\section*{The transition-state-theory rate from a free-energy profile}

\subsection*{Premises}

\textbf{Student:} I have a free-energy profile with a well and a barrier, and I am supposed to turn it into a rate. But the profile is an equilibrium average over positions, with no time in it. Where can a rate come from?

\textbf{Lecturer:} The equilibrium distribution of velocities supplies the time scale. We need three premises. First, the system is classical, with Cartesian coordinates $\mathbf x=(x_1,\dots,x_n)$, masses $m_i$ and momenta $p_i$, and it follows Hamilton's equations for
\begin{equation}
H=\sum_{i=1}^{n}\frac{p_i^2}{2m_i}+U(\mathbf x),
\label{eq:H}
\end{equation}
where $U$ is smooth. Second, initial conditions are drawn from the canonical distribution, proportional to $e^{-\beta H}$ with $\beta=1/k_BT$, which we take to be normalisable. Angle brackets denote averages over it. The motion conserves $H$ and, by Liouville's theorem, phase-space volume, so an average is unchanged when all its time arguments are shifted by the same amount.

Third, the reaction coordinate $q(\mathbf x)$ is a smooth function of the positions, whose gradient does not vanish on the dividing surface $q=q^*$. The reactant state $A$ is the region $q<q^*$ and the product state $B$ is $q>q^*$. With the unit step function $\Theta$, their indicator functions are
\begin{equation}
h_B=\Theta(q-q^*),\qquad h_A=1-h_B .
\end{equation}

\textbf{Student:} And which free energy do you mean? I could put a Jacobian inside the logarithm or leave it out.

\textbf{Lecturer:} Our convention is that $F$ is the logarithm of the probability density of $q$, with no further factor:
\begin{equation}
P(q')=\bigl\langle\delta\bigl(q(\mathbf x)-q'\bigr)\bigr\rangle,
\qquad
F(q')=-k_BT\ln\bigl[\ell P(q')\bigr].
\label{eq:F}
\end{equation}
The constant $\ell$ has the units of $q$ and sets the zero of $F$. The probability of being in $A$ is $P_A=\langle h_A\rangle=\int_AP(q)\,dq$, and therefore
\begin{equation}
\frac{P(q^*)}{P_A}=\frac{e^{-\beta F(q^*)}}{\int_Ae^{-\beta F(q)}\,dq},
\label{eq:ratio}
\end{equation}
from which $\ell$ has cancelled. We also need the average of a quantity $X$ on the dividing surface,
\begin{equation}
\langle X\rangle_{q^*}=\frac{\langle\delta(q-q^*)\,X\rangle}{P(q^*)} .
\label{eq:cond}
\end{equation}
We take $P(q^*)$ to be positive, and both it and $\langle|\dot q|\rangle_{q^*}$ to be finite, where $\dot q=dq/dt$.

\subsection*{From populations to a flux}

\textbf{Student:} At equilibrium the populations are constant and the net flux is zero. I still see nothing that has a rate.

\textbf{Lecturer:} Label the systems that are in $A$ at time zero and follow those. The fraction of them found in $B$ at time $t$ is
\begin{equation}
C(t)=\frac{\langle h_A(0)\,h_B(t)\rangle}{P_A},
\end{equation}
which starts from $C(0)=0$. To differentiate it, shift both times by $-t$, so that the numerator becomes $\langle h_A(-t)\,h_B(0)\rangle$. The chain rule gives $\dot h_A=-\delta(q-q^*)\,\dot q$, and the argument $-t$ brings a second minus sign:
\begin{equation}
\frac{d}{dt}h_A(-t)=\delta\bigl(q(-t)-q^*\bigr)\,\dot q(-t).
\end{equation}
Insert this and shift the times forward again. For $t>0$,
\begin{equation}
\dot C(t)=\frac{\bigl\langle\delta\bigl(q(0)-q^*\bigr)\,\dot q(0)\,h_B(t)\bigr\rangle}{P_A}.
\label{eq:flux}
\end{equation}
This is the reactive flux. Trajectories start on the dividing surface, are weighted by their initial velocity with its sign, and count if they are in $B$ at time $t$.

\textbf{Student:} Then I need the trajectories, because $h_B(t)$ depends on the whole motion up to $t$.

\textbf{Lecturer:} At finite $t$ you do. But a trajectory that starts on the surface has $q(t)-q^*=\dot q(0)\,t+O(t^2)$, so as $t\to0^+$ its side is decided by the sign of its initial velocity, and $h_B(t)\to\Theta(\dot q(0))$. The quantity averaged on the surface is bounded by $|\dot q(0)|$, so dominated convergence lets us take the limit inside the average. We define the transition-state-theory rate as this limit:
\begin{equation}
k_{\mathrm{TST}}=\dot C(0^+)=\frac{J}{P_A},
\qquad
J=\bigl\langle\delta(q-q^*)\,\dot q\,\Theta(\dot q)\bigr\rangle .
\label{eq:def}
\end{equation}
Everything in $J$ is evaluated at one instant, so it is an equilibrium average.

\textbf{Student:} Why should a slope at time zero mean anything over a long run?

\textbf{Lecturer:} Because it counts crossings. Along one trajectory, the integral
\begin{equation}
N_+(t)=\int_0^t\delta\bigl(q(t')-q^*\bigr)\,\dot q(t')\,\Theta\bigl(\dot q(t')\bigr)\,dt'
\end{equation}
gains one unit at each passage from $A$ to $B$, as you see by changing the variable from $t'$ to $q$ near the passage. Passages in the other direction are removed by the step function. The average of the integrand is independent of $t'$, so $\langle N_+(t)\rangle=Jt$ for any $t$. The mean time spent in $A$ during the same run is $P_At$. Hence $k_{\mathrm{TST}}$ is the number of outward crossings per unit time spent in $A$.

\subsection*{The rate formula}

\textbf{Student:} The free energy has not appeared yet.

\textbf{Lecturer:} Use the surface average \eqref{eq:cond} to write $J=P(q^*)\langle\dot q\,\Theta(\dot q)\rangle_{q^*}$. The velocity of the coordinate is
\begin{equation}
\dot q=\sum_i\frac{\partial q}{\partial x_i}\,\frac{p_i}{m_i}.
\label{eq:qdot}
\end{equation}
Reversing all momenta changes its sign and leaves both $H$ and $q$ unchanged, so $\langle\dot q\rangle_{q^*}=0$. That is your vanishing net flux. Since $\dot q\,\Theta(\dot q)=\tfrac12(|\dot q|+\dot q)$, the one-way average is $\tfrac12\langle|\dot q|\rangle_{q^*}$. Combining this with \eqref{eq:ratio} and \eqref{eq:def} gives
\begin{equation}
\boxed{\;k_{\mathrm{TST}}=\frac12\bigl\langle|\dot q|\bigr\rangle_{q^*}\,
\frac{e^{-\beta F(q^*)}}{\int_Ae^{-\beta F(q)}\,dq}\;}
\label{eq:tst}
\end{equation}
The first factor has the units of $q$ per time and the second those of $1/q$, so the product is an inverse time.

\textbf{Student:} Surely the velocity factor depends on the barrier too. A particle slows down as it climbs, so at the top it should be barely moving.

\textbf{Lecturer:} A given particle slows down, but the slow ones fail to arrive. In one dimension, a particle at a point of potential energy $U^*$ with kinetic energy $\epsilon$ has the weight $e^{-\beta U^*}e^{-\beta\epsilon}$. The climb reduces the number of particles there and leaves their distribution over $\epsilon$ unchanged.

In $n$ dimensions the Hamiltonian \eqref{eq:H} makes the canonical weight factorise in the same way. At each $\mathbf x$ the momenta are independent Gaussian variables with zero mean and variances $m_ik_BT$. By \eqref{eq:qdot}, $\dot q$ at fixed $\mathbf x$ is a linear combination of them, so it is Gaussian with zero mean and variance
\begin{equation}
\sigma^2=k_BT\,G(\mathbf x),\qquad
G(\mathbf x)=\sum_i\frac1{m_i}\Bigl(\frac{\partial q}{\partial x_i}\Bigr)^2 .
\end{equation}
The one-way average of such a variable is
\begin{equation}
\int_0^\infty\frac{v\,e^{-v^2/2\sigma^2}}{\sqrt{2\pi}\,\sigma}\,dv=\frac{\sigma}{\sqrt{2\pi}} .
\end{equation}
Averaging over the positions on the surface then gives
\begin{equation}
\frac12\bigl\langle|\dot q|\bigr\rangle_{q^*}=\sqrt{\frac{k_BT}{2\pi}}\;\bigl\langle\sqrt G\,\bigr\rangle_{q^*} .
\label{eq:vgen}
\end{equation}
If $q$ is one Cartesian coordinate, with mass $m$, then $G=1/m$ at every point and
\begin{equation}
\frac12\bigl\langle|\dot q|\bigr\rangle_{q^*}=\sqrt{\frac{k_BT}{2\pi m}} .
\label{eq:vcart}
\end{equation}
For such a coordinate the profile, the mass and the temperature determine the rate. For a curvilinear coordinate you need the surface average of $\sqrt G$ as well.

\subsection*{Relabelling the coordinate}

\textbf{Student:} Here is my real objection. A density depends on the variable it is written in. If I replace $q$ by some function of $q$, the profile changes, and so does the barrier height. The atoms cannot know which variable I picked.

\textbf{Lecturer:} The barrier height does change, so let us follow each factor. Let $Q=f(q)$, with $f$ continuously differentiable and $f'>0$, and put $Q^*=f(q^*)$, so that the surface and the states are the same sets of configurations as before. Equal probabilities in corresponding intervals mean $\tilde P(Q)\,dQ=P(q)\,dq$. With a constant $\tilde\ell$ in the units of $Q$, the definition \eqref{eq:F} gives
\begin{equation}
\tilde F(Q)=F(q)+k_BT\ln\frac{\ell f'(q)}{\tilde\ell}.
\label{eq:Ftrans}
\end{equation}
The numerator and the denominator of \eqref{eq:tst} become
\begin{equation}
e^{-\beta\tilde F(Q^*)}=\frac{\tilde\ell}{\ell}\,\frac{e^{-\beta F(q^*)}}{f'(q^*)},
\qquad
\int_Ae^{-\beta\tilde F}\,dQ=\frac{\tilde\ell}{\ell}\int_Ae^{-\beta F}\,dq ,
\end{equation}
where $dQ=f'(q)\,dq$ has removed the derivative from the integral. Their ratio is thus divided by $f'(q^*)$.

Now take the velocity. We have $\delta(Q-Q^*)=\delta(q-q^*)/f'(q^*)$, and the constant $f'(q^*)$ cancels between the numerator and the denominator of \eqref{eq:cond}. Surface averages are therefore the same in both variables. On the surface $\dot Q=f'(q^*)\,\dot q$, so
\begin{equation}
\bigl\langle|\dot Q|\bigr\rangle_{Q^*}=f'(q^*)\,\bigl\langle|\dot q|\bigr\rangle_{q^*}.
\end{equation}
The two factors of $f'(q^*)$ cancel, and $k_{\mathrm{TST}}$ is invariant. For $f'<0$ the same steps hold with $|f'|$, and $A$ is the side $Q>Q^*$.

\textbf{Student:} Then I shall remove the barrier altogether. If $P$ is continuous and positive, I can choose the cumulative probability $Q=\int^qP(q')\,dq'$, taken from the lower end of the range. Its density is $\tilde P=1$ between $0$ and $1$, and the profile is flat.

\textbf{Lecturer:} Put it into the formula. State $A$ is now the interval from $0$ to $Q^*=P_A$, so the ratio of Boltzmann factors is $1/P_A$. Since $f'=P$, the velocity factor is $P(q^*)\,\tfrac12\langle|\dot q|\rangle_{q^*}$. The product is $J/P_A$ again. Your choice has moved the Boltzmann factor of the barrier into the velocity. It follows that a barrier height does not determine a rate until the coordinate and its velocity factor are specified.

\subsection*{The upper bound}

\textbf{Student:} I accept that you have counted crossings. But a trajectory can cross, turn round and come straight back, and I would not call that a reaction.

\textbf{Lecturer:} The reactive flux \eqref{eq:flux} takes account of those, so subtract it from \eqref{eq:def}. The difference contains $\dot q\,[\Theta(\dot q)-h_B(t)]$, with $\dot q$ taken at time zero. For $\dot q>0$ this equals $|\dot q|\,h_A(t)$, and for $\dot q<0$ it equals $|\dot q|\,h_B(t)$. Hence
\begin{equation}
k_{\mathrm{TST}}-\dot C(t)=\frac{P(q^*)}{P_A}
\Bigl\langle|\dot q|\,\bigl[\Theta(\dot q)\,h_A(t)+\Theta(-\dot q)\,h_B(t)\bigr]\Bigr\rangle_{q^*}\ge0 ,
\label{eq:bound}
\end{equation}
because no factor is negative. The first term comes from trajectories that set out towards $B$ and are in $A$ at time $t$. The second comes from those that set out towards $A$ and are in $B$. Both kinds have recrossed the surface. The transmission coefficient therefore obeys
\begin{equation}
\kappa(t)=\frac{\dot C(t)}{k_{\mathrm{TST}}}\le1
\end{equation}
at every $t>0$, with equality if no trajectory has recrossed by then.

\textbf{Student:} That bounds a function of time. I wanted a bound on a rate constant.

\textbf{Lecturer:} For a rate constant to exist we need a further premise. Two-state kinetics, with a forward rate $k$ and a backward rate $k'$, means $\dot C=k(1-C)-k'C$. With $C(0)=0$ its solution has
\begin{equation}
\dot C(t)=k\,e^{-t/\tau},\qquad \frac1\tau=k+k' .
\end{equation}
We suppose that the reactive flux has this form from the end of an initial transient, at a time $t_m$, onwards; this defines the classical rate $k$. Evaluating \eqref{eq:bound} at $t_m$ gives $k\le k_{\mathrm{TST}}\,e^{t_m/\tau}$. The event is called rare when the transient is short compared with the relaxation time, and in the limit $t_m/\tau\to0$ we obtain
\begin{equation}
k=\kappa(t_m)\,k_{\mathrm{TST}}\le k_{\mathrm{TST}} .
\label{eq:upper}
\end{equation}
So the bound on the rate constant rests on classical dynamics, canonical initial conditions and this separation of time scales.

\textbf{Student:} If $k_{\mathrm{TST}}$ is invariant, how can one reaction coordinate give a tighter bound than another?

\textbf{Lecturer:} A relabelling keeps the dividing surface, whereas a different function of the positions can move it or tilt it. Take two coordinates $u$ and $w$, each of mass $m$, on a quadratic saddle:
\begin{equation}
U=U^*-\tfrac12m\omega_b^2u^2+\tfrac12m\omega_s^2w^2 .
\end{equation}
We use its Boltzmann weight without normalisation, since a common constant cancels in ratios of fluxes. Choose $q=u\cos\varphi+w\sin\varphi$ and $q^*=0$, with $0\le\varphi<\pi/2$. Then $G=1/m$ for each $\varphi$, so the velocity factor does not depend on the tilt. Points on the surface are $u=-\lambda\sin\varphi$, $w=\lambda\cos\varphi$, and there
\begin{equation}
U=U^*+\tfrac12mD\lambda^2,\qquad D=\omega_s^2\cos^2\varphi-\omega_b^2\sin^2\varphi .
\end{equation}
We restrict the tilt to $D>0$. The pair $(q,\lambda)$ is a rotation of $(u,w)$, with unit Jacobian, so the flux is proportional to $\int e^{-\beta mD\lambda^2/2}\,d\lambda$, and thus to $D^{-1/2}$:
\begin{equation}
\frac{J(\varphi)}{J(0)}=\frac{\omega_s}{\sqrt D}\ge1 .
\end{equation}

\textbf{Student:} So tilting the surface produces extra flux. Do the recrossings remove all of it?

\textbf{Lecturer:} We can solve the motion and see. The coordinate $w$ oscillates and stays bounded, while
\begin{equation}
u(t)=-\lambda\sin\varphi\,\cosh\omega_bt+\frac{\dot u(0)}{\omega_b}\sinh\omega_bt .
\end{equation}
The side reached at long times is therefore given by the sign of $Y=\dot u(0)-\omega_b\lambda\sin\varphi$. On the surface, $\dot u(0)$, $\dot w(0)$ and $\lambda$ are independent Gaussian variables with zero mean and variances $1/(\beta m)$, $1/(\beta m)$ and $1/(\beta mD)$. Using $D+\omega_b^2\sin^2\varphi=\omega_s^2\cos^2\varphi$, we find
\begin{equation}
\langle\dot q^2\rangle_{q^*}=\frac1{\beta m},\qquad
\langle Y^2\rangle_{q^*}=\frac{\omega_s^2\cos^2\varphi}{\beta mD},\qquad
\langle\dot q\,Y\rangle_{q^*}=\frac{\cos\varphi}{\beta m}.
\end{equation}
The correlation coefficient of $\dot q$ and $Y$ is then $\rho=\sqrt D/\omega_s$. Write $\dot q$ as a multiple of $Y$ plus an independent remainder of zero mean. The remainder drops out of $\langle\dot q\,\Theta(Y)\rangle_{q^*}$, and the multiple of $Y$ has $\rho$ times the standard deviation of $\dot q$. Hence $\kappa(\infty)=\rho$, and
\begin{equation}
\kappa(\infty)\,J(\varphi)=J(0).
\end{equation}
On this saddle the recrossings remove all of the excess, and the untilted surface attains the bound.

\subsection*{The harmonic well}

\textbf{Student:} I expected an attempt frequency times a Boltzmann factor. Your prefactor is a thermal velocity and grows as $\sqrt T$. How can both be right?

\textbf{Lecturer:} The thermal width of a harmonic well also grows as $\sqrt T$, and we divide by it. Let $q$ be Cartesian with mass $m$, and suppose that throughout $q<q^*$
\begin{equation}
F(q)=F(q_0)+\tfrac12m\omega_0^2(q-q_0)^2,
\end{equation}
with $q_0<q^*$. Define $\Delta F=F(q^*)-F(q_0)$ and $b=\beta\Delta F$. The substitution $\eta=\omega_0\sqrt{\beta m/2}\,(q-q_0)$ takes the upper limit to $\sqrt b$, and
\begin{equation}
\int_Ae^{-\beta F}\,dq
=e^{-\beta F(q_0)}\sqrt{\frac{2k_BT}{m\omega_0^2}}\int_{-\infty}^{\sqrt b}e^{-\eta^2}d\eta
=e^{-\beta F(q_0)}\sqrt{\frac{2\pi k_BT}{m\omega_0^2}}\;\frac{1+\operatorname{erf}\sqrt b}{2}.
\end{equation}
Insert this and \eqref{eq:vcart} into \eqref{eq:tst}. The ratio of the two square roots is $\omega_0/2\pi$, so
\begin{equation}
k_{\mathrm{TST}}=\frac{\omega_0}{2\pi}\,e^{-\beta\Delta F}\,\frac{2}{1+\operatorname{erf}\sqrt b}.
\end{equation}
As $b\to\infty$ the last factor tends to $1$, leaving
\begin{equation}
k_{\mathrm{harm}}=\frac{\omega_0}{2\pi}\,e^{-\beta\Delta F}.
\label{eq:harm}
\end{equation}

\textbf{Student:} My profile is not a parabola all the way up. It is rounded at the top.

\textbf{Lecturer:} The numerator of \eqref{eq:tst} needs the value of $F$ at $q^*$, whatever the shape there, so the question concerns the denominator. Let $A$ be a bounded interval and $F(q)-F(q_0)=\Delta F\,g(q)$, with a fixed smooth shape $g$ whose unique lowest value on the closed interval lies at an interior point $q_0$, where $g''>0$. Laplace's method then gives the integral, asymptotically for $b\to\infty$, as $e^{-\beta F(q_0)}\sqrt{2\pi k_BT/F''(q_0)}$. This yields \eqref{eq:harm} again, with $m\omega_0^2=F''(q_0)$. Both $\omega_0$ and $\Delta F$ belong to the free-energy profile, so they include the effect of the coordinates that were integrated out.

\subsection*{A copper adatom on Cu(100)}

\textbf{Student:} Show me that effect with numbers, for a Cu adatom hopping on Cu(100) at $400\,\mathrm{K}$.

\textbf{Lecturer:} We model the surface as a rigid square lattice of adsorption sites with spacing $a$, in a periodic box containing many sites. The adatom has mass $m=63.546\,\mathrm{amu}$, coordinates $x$ and $y$ in the plane, and a displacement $z$ normal to it. With $s(x)=\sin^2(\pi x/a)$, we assume the potential
\begin{equation}
U=E\,[s(x)+s(y)]+\tfrac12K\,r^{2[s(x)+s(y)]}\,z^2 .
\end{equation}
The sites are minima, and midway between neighbouring sites lie saddles of energy $E$. The normal vibration has stiffness $K>0$ at a site, and its frequency is $r$ times as high at a saddle. The assumed parameters are $E=0.5\,\mathrm{eV}$, $a=0.25\,\mathrm{nm}$ and $r=1.5$, so the results are those of this model. The value of $K$ will cancel.

The Gaussian integral over $z$ is
\begin{equation}
\int_{-\infty}^{\infty}e^{-\beta U}dz=\sqrt{\frac{2\pi k_BT}{K}}\;e^{-(\beta E+\ln r)[s(x)+s(y)]} .
\end{equation}
This is a product of a function of $x$ and a function of $y$, so integrating over $y$ contributes a constant. For $q=x$, with the zero of $F$ at a site,
\begin{equation}
F(x)=\Delta F\,\sin^2\frac{\pi x}{a},\qquad \Delta F=E+k_BT\ln r .
\end{equation}
With $k_BT=34.5\,\mathrm{meV}$, the stiffer normal vibration at the saddle adds $14.0\,\mathrm{meV}$ to the barrier. Thus $\Delta F=0.514\,\mathrm{eV}$ and $b=14.91$.

\textbf{Student:} But a site has four exits, and your derivation had one dividing surface.

\textbf{Lecturer:} Take $A$ to be the cell $|x|<a/2$, $|y|<a/2$. Then $\dot h_A$ is a sum of four delta-function terms, one for each edge, and the derivation applies to each term with the outward velocity in place of $\dot q$. For the edge $x=a/2$, the same integral over $y$ appears in the flux and in the population, and cancels. The rate $k_1$ through that edge is therefore \eqref{eq:tst} with the profile $F(x)$, integrated across one cell.

Use $\sin^2(\pi x/a)=\tfrac12[1-\cos(2\pi x/a)]$ and the modified Bessel function $I_0(\zeta)=(2\pi)^{-1}\int_{-\pi}^{\pi}e^{\zeta\cos\psi}\,d\psi$. The denominator is
\begin{equation}
W=\int_{-a/2}^{a/2}e^{-b\sin^2(\pi x/a)}\,dx=a\,e^{-b/2}I_0(b/2)=0.0372\,\mathrm{nm}.
\end{equation}
The velocity factor \eqref{eq:vcart} is $91.3\,\mathrm{m\,s^{-1}}$, and so
\begin{equation}
k_1=\sqrt{\frac{k_BT}{2\pi m}}\;\frac{e^{-b}}{W}=8.20 \times 10^{5}\,\mathrm{s^{-1}} .
\end{equation}

\textbf{Student:} How far off would the harmonic formula have been?

\textbf{Lecturer:} The curvature at the site is $F''(0)=2\pi^2\Delta F/a^2$, which gives
\begin{equation}
\frac{\omega_0}{2\pi}=\sqrt{\frac{\Delta F}{2ma^2}}=2.50\,\mathrm{THz},
\qquad
k_{\mathrm{harm}}=8.35 \times 10^{5}\,\mathrm{s^{-1}} .
\end{equation}
The ratio of the two rates is $k_{\mathrm{harm}}/k_1=\sqrt{\pi b}\;e^{-b/2}I_0(b/2)$, so the harmonic value is higher by $1.8$ per cent.

The harmonic formula errs in opposite directions for our two profiles, as you see in the plot of $k_{\mathrm{harm}}$ divided by the full rate \eqref{eq:tst}, a ratio that for either shape depends only on $b$. For the parabolic well the ratio is $\tfrac12(1+\operatorname{erf}\sqrt b)$ and rises quickly to $1$, whereas for the $\sin^2$ profile, which is wider than the parabola fitted at its minimum, it approaches $1$ slowly from above. The vertical line marks our adatom at $400\,\mathrm{K}$, with $b=14.91$.

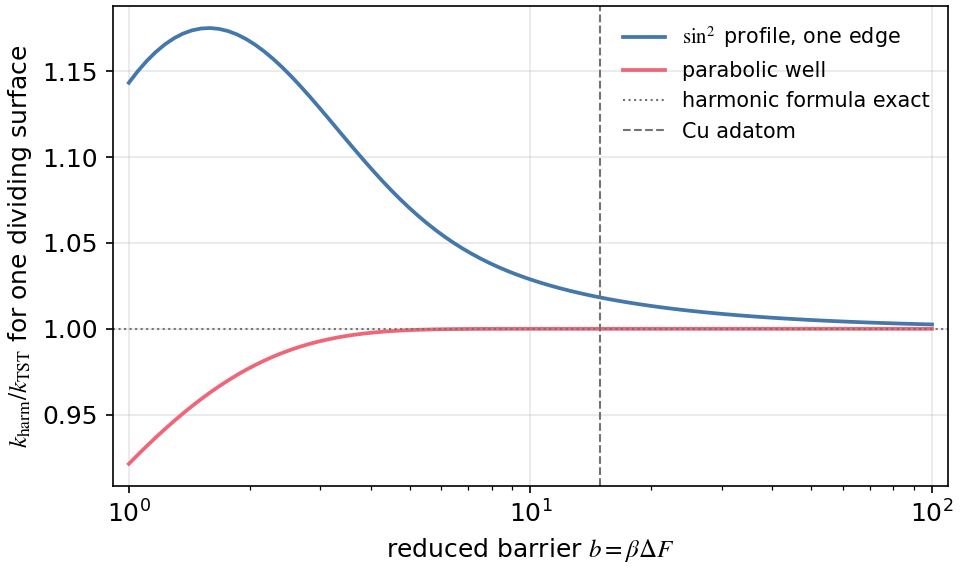

\textbf{Student:} And if I insist on a distorted coordinate, say $Q=\sinh(4x/a)$?

\textbf{Lecturer:} Then $f'=(4/a)\sqrt{1+Q^2}$ and $Q^*=\sinh2$. By \eqref{eq:Ftrans}, up to a constant,
\begin{equation}
\tilde F(Q)=\Delta F\,\sin^2\Bigl(\frac\pi4\operatorname{arsinh}Q\Bigr)+\tfrac12k_BT\ln(1+Q^2).
\end{equation}
Your barrier is $\Delta F+k_BT\ln\cosh2=0.560\,\mathrm{eV}$. Your velocity factor is that of $x$ multiplied by $(4/a)\cosh2$, which makes it $5.49\,\mathrm{ps^{-1}}$. Integrating $e^{-\beta\tilde F}$ numerically from $-Q^*$ to $Q^*$ and using \eqref{eq:tst} gives $8.20 \times 10^{5}\,\mathrm{s^{-1}}$, the same $k_1$ as before.

\textbf{Student:} So what may I claim for the escape from a site?

\textbf{Lecturer:} The four edges are equivalent by symmetry, so the model has
\begin{equation}
k_{\mathrm{TST}}=4k_1=3.28 \times 10^{6}\,\mathrm{s^{-1}} .
\end{equation}
In the equilibrium ensemble at $400\,\mathrm{K}$ there is one outward crossing for every $305\,\mathrm{ns}$ spent in the cell. By \eqref{eq:bound}, applied to each edge, the reactive flux out of the cell does not exceed $4k_1$ at any time.